# The distance that sets the mobility

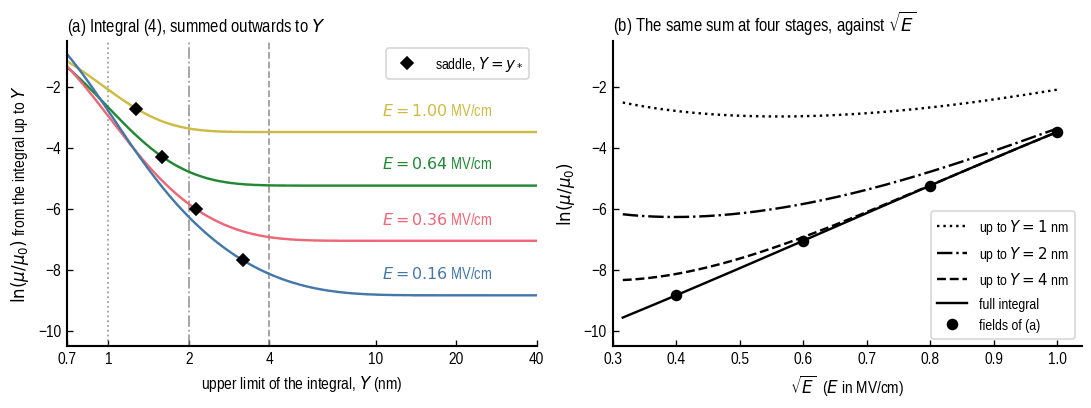

A carrier drifts along an infinite line through the Gaussian energy landscape of frozen, randomly oriented dipoles. Its mobility $\mu$, relative to the disorder-free $\mu_0$, follows from integral (4), here cut off at $Y$:

$$\frac{\mu_0}{\mu}=\beta F\int_0^Y dy\,e^{-\beta Fy+\beta^2[C(0)-C(y)]}$$

Here $\beta=1/kT$, $F$ is the force of the field $E$, and $y$ separates a valley from a later hill. The landscape covariance $C(y)$ has the tail $A/y$. Correlation weakens near pairs and the field weakens distant ones, so the exponent peaks at

$$y_*=\sqrt{\beta A/F}\propto E^{-1/2}.$$

The diamonds in (a) mark this distance. Each curve still falls beyond its diamond, and the remaining drop grows from yellow to blue: at lower field, a larger share of the delay comes from pairs wider than $y_*$.

Now take 0.10 MV/cm, a field absent from (a). Multiply the blue diamond's distance by $\sqrt{0.16/0.10}\approx1.26$: the saddle lies at about 4 nm. Stopping there should therefore leave $\ln\mu$ too high by slightly more than the blue diamond's height above its plateau. Test this at the left end of (b), where $\sqrt E\approx0.32$, by measuring the gap between the dashed and solid curves.